\section*{How does the absorption of a confined 2D electron gas respond to a change of field, trap, particle number or probe?}

I am working with a model of a gated semiconductor layer. $N$ spinless electrons of charge $-e$ move in the $xy$ plane, in a perpendicular field $B\hat{\mathbf z}$ and a trap $V=m\omega_0^2r^2/2$. I take $N$ = 8 and $B$ = 5 T, an assumed effective mass of 0.07 electron masses, an assumed trap quantum $\hbar\omega_0$ = 2 meV and, to begin with, no interaction. A weak rotating in-plane electric field drives the gas.

I have read that density and momentum density form a closed algebra, and that in a magnetic field the commutator of two momentum densities gains a term proportional to $Bn$. Can I predict from this the sign and size of the change in absorption if I double the field, reverse it, stiffen the trap, add electrons or interactions, let the field grow outwards, or use a quadrupole probe? And would bosons respond differently, although their algebra is the same?

\section*{Answer}

The commutator of density with momentum density fixes the total absorption. The commutator of two momentum densities fixes the mean absorption frequency, counted with a sign for the sense of rotation. I derive these two statements and then make your changes one at a time, each starting from your reference case. All numbers belong to your model.

\subsection*{The algebra}

Use SI units, $e>0$, and the kinetic momentum $\boldsymbol\pi=-i\hbar\nabla+e\mathbf A$, so that $[\pi_x,\pi_y]=-i\hbar eB$. The field may depend on position. Test functions are smooth, grow at most polynomially and may be complex; states are smooth and decay faster than any power. With the field operator $\psi$, the smeared density and momentum density are
\begin{equation}
n(f)=\int\psi^\dagger f\,\psi\,d^2r,\qquad
J(\mathbf g)=\int\psi^\dagger\,\tfrac12(\mathbf g\cdot\boldsymbol\pi+\boldsymbol\pi\cdot\mathbf g)\,\psi\,d^2r .
\end{equation}
For mode operators of either statistics the quartic terms cancel in
\begin{equation}
[\psi_i^\dagger\psi_j,\psi_k^\dagger\psi_l]=\delta_{jk}\psi_i^\dagger\psi_l-\delta_{il}\psi_k^\dagger\psi_j ,
\end{equation}
so these bilinears commute like the one-particle operators inside them, namely $f$ and $\mathbf g\cdot\boldsymbol\pi-\tfrac12 i\hbar\nabla\cdot\mathbf g$. Define $\mathbf G=\mathbf g_1\cdot\nabla\mathbf g_2-\mathbf g_2\cdot\nabla\mathbf g_1$ and $\mathbf g_1\times\mathbf g_2=g_{1x}g_{2y}-g_{1y}g_{2x}$. Then $[f,\mathbf g\cdot\boldsymbol\pi]=i\hbar\,\mathbf g\cdot\nabla f$ and
\begin{equation}
[\mathbf g_1\cdot\boldsymbol\pi,\mathbf g_2\cdot\boldsymbol\pi]=-i\hbar\,\mathbf G\cdot\boldsymbol\pi-i\hbar eB\,\mathbf g_1\times\mathbf g_2 .
\end{equation}
The divergence terms combine into $\nabla\cdot\mathbf G=\mathbf g_1\cdot\nabla(\nabla\cdot\mathbf g_2)-\mathbf g_2\cdot\nabla(\nabla\cdot\mathbf g_1)$, which completes $J(\mathbf G)$. For bosons and fermions alike,
\begin{equation}\label{eq:nJ}
[n(f_1),n(f_2)]=0,\qquad [n(f),J(\mathbf g)]=i\hbar\,n(\mathbf g\cdot\nabla f),
\end{equation}
\begin{equation}\label{eq:JJ}
[J(\mathbf g_1),J(\mathbf g_2)]=-i\hbar\,J(\mathbf G)-i\hbar e\,n(B\,\mathbf g_1\times\mathbf g_2).
\end{equation}

The kinetic energy can be written in the same variables. On $N$-particle wave functions $n(\mathbf r)=\sum_a\delta(\mathbf r-\mathbf r_a)$. Moving $\boldsymbol\pi_a$ to the right of the delta function in $\mathbf J(\mathbf r)$ gives
\begin{equation}
\mathbf K\equiv\nabla n+\frac{2i}{\hbar}\mathbf J=\frac{2i}{\hbar}\sum_a\delta(\mathbf r-\mathbf r_a)\,\boldsymbol\pi_a .
\end{equation}
Coincident positions have measure zero, so define division by $n$ as taking the coefficient of each delta function. The expectation value of $\int\mathbf K^\dagger\cdot n^{-1}\mathbf K\,d^2r$ in a state $\Psi$ is then $(4/\hbar^2)\sum_a\|\boldsymbol\pi_a\Psi\|^2$. As a quadratic form,
\begin{equation}\label{eq:T}
T=\sum_a\frac{\boldsymbol\pi_a^2}{2m}=\frac{\hbar^2}{8m}\int\mathbf K^\dagger\cdot\frac1n\,\mathbf K\,d^2r .
\end{equation}

\subsection*{Two sum rules}

Let $H=T+n(V)+\sum_{a<b}u(|\mathbf r_a-\mathbf r_b|)$ with a smooth pair potential $u$. For real $f$ and $\theta$, the unitary operator $U=e^{i\theta n(f)}$ leaves $n$ and both potential terms unchanged. By \eqref{eq:nJ}, $U^\dagger\mathbf JU=\mathbf J+\hbar\theta\,n\nabla f$, so $\mathbf K$ gains $2i\theta\,n\nabla f$. Inserting this in \eqref{eq:T} gives
\begin{equation}
U^\dagger HU=H+\frac{\hbar\theta}{m}J(\nabla f)+\frac{\hbar^2\theta^2}{2m}\,n(|\nabla f|^2).
\end{equation}
The term linear in $\theta$ is the continuity equation, which extends to complex $f$ by linearity:
\begin{equation}\label{eq:cont}
[H,n(f)]=-\frac{i\hbar}{m}J(\nabla f).
\end{equation}

Take a probe $F=n(f)$, a ground state $|0\rangle$ and eigenstates $|j\rangle$ with excitation energies $\hbar\omega_j$. Define the weights
\begin{equation}
w_j^+=\omega_j|\langle j|F|0\rangle|^2,\qquad w_j^-=\omega_j|\langle j|F^\dagger|0\rangle|^2 .
\end{equation}
By the golden rule, $w_j^+$ is proportional to the frequency-integrated power that line $j$ absorbs from a weak potential proportional to $Fe^{-i\omega t}+F^\dagger e^{i\omega t}$. When $f$ is a positive power of $x+iy$, this potential rotates counterclockwise as seen from $+z$, and $w_j^-$ belongs to the clockwise drive.

Inserting a complete set of states shows that $\langle[F^\dagger,[H,F]]\rangle=\hbar\sum_j(w_j^++w_j^-)$. With \eqref{eq:cont} and \eqref{eq:nJ}, the total weight is
\begin{equation}\label{eq:W}
W=\sum_j(w_j^++w_j^-)=\frac{\hbar}{m}\langle n(|\nabla f|^2)\rangle .
\end{equation}
Likewise $\langle[[H,F]^\dagger,[H,F]]\rangle=\hbar^2\sum_j\omega_j(w_j^+-w_j^-)$, so the signed mean frequency is
\begin{equation}\label{eq:mean}
\bar\omega=\frac1W\sum_j\omega_j(w_j^+-w_j^-)
=\frac{\langle[J(\nabla f^*),J(\nabla f)]\rangle}{m\hbar\,\langle n(|\nabla f|^2)\rangle}.
\end{equation}

Your electric field is the dipole probe $f=x+iy$. Here $\mathbf g_1=(1,-i)$ and $\mathbf g_2=(1,i)$ are constant, so $\mathbf G=0$, $\mathbf g_1\times\mathbf g_2=2i$, and the commutator \eqref{eq:JJ} equals $2\hbar e\,n(B)$. Therefore
\begin{equation}\label{eq:dip}
W=\frac{2N\hbar}{m},\qquad \bar\omega=\frac em\,\frac{\langle n(B)\rangle}{N}.
\end{equation}
The signed mean is the cyclotron frequency of the density-weighted field.

\subsection*{The reference case}

For uniform $B$, put $\omega_c=eB/m$. Equation \eqref{eq:cont} gives $m\dot F=P$, with $P=\sum_a(\pi_{ax}+i\pi_{ay})$. The pair potential commutes with $P$ because it is translation invariant. The commutator of $\pi_x$ with $\pi_y$ and the trap force give $\dot P=i\omega_cP-m\omega_0^2F$, hence
\begin{equation}\label{eq:eom}
\ddot F=i\omega_c\dot F-\omega_0^2F .
\end{equation}
Since $\langle j|F(t)|0\rangle\propto e^{i\omega_jt}$, a line excited by $F$ obeys $\omega_j^2-\omega_c\omega_j-\omega_0^2=0$. For $F^\dagger$ the sign of $\omega_c$ is reversed. Each sense of rotation thus has one line, at
\begin{equation}\label{eq:lines}
\omega_\pm=\Omega\pm\frac{\omega_c}{2},\qquad \Omega=\sqrt{\omega_0^2+\frac{\omega_c^2}{4}},
\end{equation}
so that $\omega_+-\omega_-=\omega_c$ and $\omega_+\omega_-=\omega_0^2$. Their shares of the total weight satisfy $s_++s_-=1$ and, by \eqref{eq:dip}, $\omega_+s_+-\omega_-s_-=\omega_c$. The solution is
\begin{equation}\label{eq:shares}
s_\pm=\frac{\omega_\pm}{2\Omega}.
\end{equation}
Your parameters give $\hbar\bar\omega$ = 8.27 meV, $\hbar\omega_+$ = 8.73 meV and $\hbar\omega_-$ = 0.458 meV. The clockwise line carries 4.99\% of the weight.

\subsection*{1. Double the field}

\emph{Reasoning.} The $Bn$ term doubles while \eqref{eq:nJ} is unchanged, so $\bar\omega$ doubles at fixed total weight. The lines must separate at fixed product: the upper one rises and the lower one falls. Because $\omega_+=\omega_c+\omega_-$, the upper line rises by less than the original $\omega_c$. It therefore less than doubles, and the lower line stays above half its old frequency. Weight moves to the upper line.

\emph{Calculation.} Now $\hbar\bar\omega$ = 16.5 meV. By \eqref{eq:lines} the upper line rises by 8.05 meV to 16.8 meV, and the lower line falls to 0.238 meV. By \eqref{eq:shares} the clockwise share drops to 1.40\%.

\subsection*{2. Reverse the field}

\emph{Reasoning.} The $Bn$ term is odd in $B$ and the total weight is even. The mean $\bar\omega$ changes sign, so the strong line must pass to the clockwise drive.

\emph{Calculation.} $\Omega$ is unchanged, and $\omega_+$ and $\omega_-$ exchange values. The mean $\hbar\bar\omega$ falls by 16.5 meV. The counterclockwise resonance moves from 8.73 meV to 0.458 meV, and its share from 95.0\% to 4.99\%. The sum of the two spectra stays the same.

\subsection*{3. Double the trap frequency}

\emph{Reasoning.} In a uniform field \eqref{eq:dip} does not contain $V$, so $\bar\omega$ stays fixed. The product of the line frequencies quadruples at fixed difference, so both lines rise by the same amount. To keep the signed mean in place, the clockwise line must gain weight.

\emph{Calculation.} Each line rises by the change in $\hbar\Omega$, which is 1.16 meV. They now lie at 9.89 meV and 1.62 meV, and the clockwise share grows to 14.1\%.

Compared with the reference trap, $\hbar\omega_0$ = 2 meV, the trap with $\hbar\omega_0$ = 4 meV lifts both lines by the same amount at any given field, while the signed mean stays on the straight line $\bar\omega=\omega_c$. The plot shows this as a function of $B$, at a fixed effective mass of 0.07 electron masses. It also contains the first two changes: the lines separate as $|B|$ grows, and reversing the field exchanges $\omega_+$ and $\omega_-$ and changes the sign of $\bar\omega$.

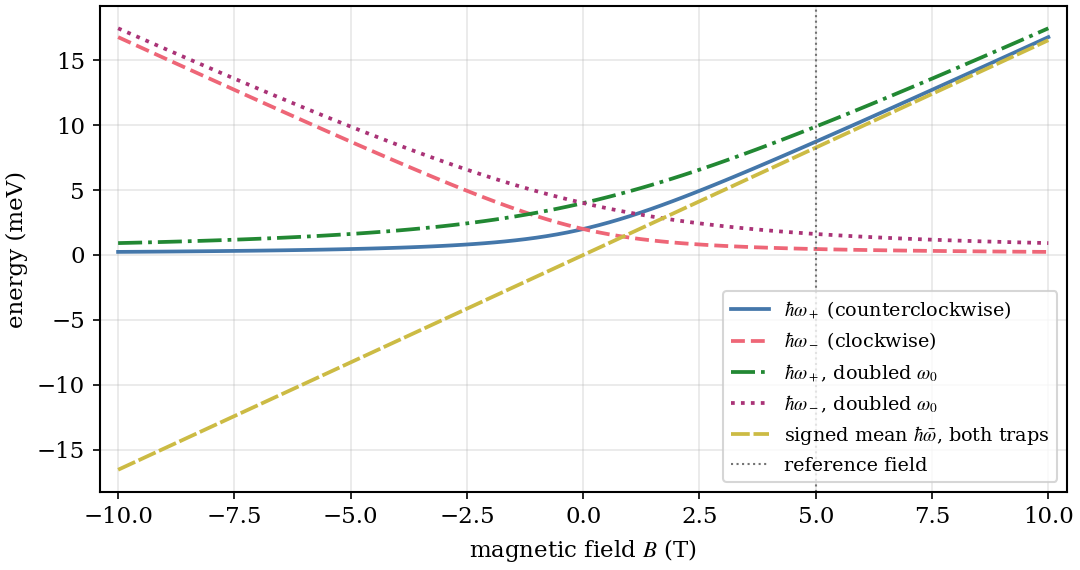

\subsection*{4. Add particles, add interactions or change the statistics}

\emph{Reasoning.} For a dipole probe in a uniform field both commutators are proportional to $N$, which cancels in \eqref{eq:mean}. Neither $u$ nor the statistics enters them. The absorption should scale with $N$ at fixed mean frequency.

\emph{Calculation.} Doubling $N$ raises $\hbar W$ from 17.4 to 34.8 eV\,nm$^2$. Equation \eqref{eq:eom} contains neither $N$ nor $u$ and holds for both statistics. In the parabolic trap, the shift of each line and of each share is therefore zero under all three changes.

\subsection*{5. Let the field grow outwards}

Replace $B$ by $B(1+r^2/R^2)$, with $R$ = 300 nm, and keep $\omega_c$ for the central value. Equation \eqref{eq:eom} assumed a uniform field, whereas \eqref{eq:dip} did not, so the prediction concerns $\bar\omega$.

\emph{Reasoning.} Away from the centre the field is stronger than before, so the density-weighted field and $\bar\omega$ rise. The size of the shift measures the extent of the cloud. Fermions cannot share an orbital and spread further than bosons, so their shift should be larger. It should grow with $N$ as long as each added fermion occupies an orbital further out than the last.

\emph{Calculation.} From \eqref{eq:dip},
\begin{equation}
\bar\omega-\omega_c=\omega_c\,\frac{\langle n(r^2)\rangle}{NR^2}.
\end{equation}
To first order in $1/R^2$, the expectation value can be taken in the uniform-field ground state, provided that state is nondegenerate. For $u=0$ and $\mathbf A=\tfrac12B(-y,x)$, the one-particle Hamiltonian is
\begin{equation}
h=\frac{\mathbf p^2}{2m}+\frac12m\Omega^2r^2+\frac{\omega_c}{2}L_z
=\hbar\omega_+\left(k+\tfrac12\right)+\hbar\omega_-\left(l+\tfrac12\right).
\end{equation}
Here $k=c_+^\dagger c_+$ and $l=c_-^\dagger c_-$ count the two circular oscillator quanta, with $L_z=\hbar(k-l)$, $x+iy=\lambda(c_+^\dagger+c_-)$ and $\lambda^2=\hbar/m\Omega$. An orbital with $k=0$ is proportional to $(x-iy)^le^{-r^2/2\lambda^2}$ and has $\langle r^2\rangle=(l+1)\lambda^2$.

Bosons all occupy $k=l=0$. Fermions fill $k=0$, $l=0,\dots,N-1$, provided $(N-1)\omega_-<\omega_+$. This holds for 8 and for 16 electrons, since $\omega_+/\omega_-$ = 19.0. Summing over occupied orbitals gives $\langle n(r^2)\rangle=N\lambda^2$ for bosons and $N(N+1)\lambda^2/2$ for fermions. To first order,
\begin{equation}
\bar\omega-\omega_c=\omega_c\frac{\lambda^2}{R^2}\quad\text{(bosons)},\qquad
\bar\omega-\omega_c=\omega_c\frac{(N+1)\lambda^2}{2R^2}\quad\text{(fermions)}.
\end{equation}
With $\lambda$ = 15.4 nm, $\hbar\bar\omega$ rises by 0.0218 meV for bosons, by 0.0980 meV for your 8 electrons, and by 0.185 meV for twice as many.

\subsection*{6. Use a quadrupole probe}

Return to the uniform field and take $f=(x+iy)^2$.

\emph{Reasoning.} Now $\nabla f$ varies in space, so the term $J(\mathbf G)$ in \eqref{eq:JJ} survives and registers the flow in the ground state. For $B>0$ the cyclotron motion is counterclockwise and should raise $\bar\omega$. The drift caused by the inward trap force is clockwise and should lower it. As long as only $k=0$ orbitals are filled, each added fermion lies at a larger radius and contributes more drift. In that range the shift should be largest for bosons and decrease with the number of fermions.

\emph{Calculation.} With $\mathbf g_2=2(x+iy)(1,i)$ and $\mathbf g_1=\mathbf g_2^*$, one finds $\mathbf G=16i(-y,x)$, $\mathbf g_1\times\mathbf g_2=8ir^2$ and $|\nabla f|^2=8r^2$. Let $\Lambda=J((-y,x))$ be the kinetic angular momentum. The commutator \eqref{eq:JJ} is $16\hbar\Lambda+8\hbar eB\,n(r^2)$, so
\begin{equation}
\bar\omega-\omega_c=\frac{2\langle\Lambda\rangle}{m\langle n(r^2)\rangle}.
\end{equation}
The orbital with $k=0$ and given $l$ contributes to $\langle\Lambda\rangle$ the amount
\begin{equation}
-\hbar l+\frac{eB}{2}(l+1)\lambda^2=\frac{\hbar}{2\Omega}\left[\omega_+-(2l+1)\omega_-\right],
\end{equation}
which displays the two opposite circulations. For bosons the shift is $\omega_+-\omega_-=\omega_c$, so the mean frequency doubles. For fermions with the filling above,
\begin{equation}\label{eq:quad}
\bar\omega-\omega_c=\frac{2(\omega_+-N\omega_-)}{N+1},
\end{equation}
which is positive when $\omega_+>N\omega_-$. The mean $\hbar\bar\omega$ rises by 8.27 meV for bosons, by 1.12 meV for 8 electrons, and by 0.164 meV for twice as many.

Counting the fermion transitions confirms this. Expand $(x+iy)^2=\lambda^2(c_+^{\dagger2}+2c_+^\dagger c_-+c_-^2)$ and discard transitions into occupied orbitals. There remain counterclockwise lines at $2\omega_+$ and $\omega_+-\omega_-$, with summed squared matrix elements $2N\lambda^4$ and $2N(N-1)\lambda^4$. The adjoint probe gives a clockwise line at $2\omega_-$ with $2N^2\lambda^4$. Their signed mean,
\begin{equation}
\bar\omega=\frac{8N\omega_+^2+2N(N-1)(\omega_+-\omega_-)^2-8N^2\omega_-^2}{2N(N+1)(\omega_++\omega_-)},
\end{equation}
reduces to \eqref{eq:quad}.

Bosons and fermions thus respond identically in changes 1 to 4, where the commutators reduce to the particle number. They differ in changes 5 and 6, where the same commutators contain $n(r^2)$ and $\Lambda$, whose expectation values depend on which orbitals are occupied.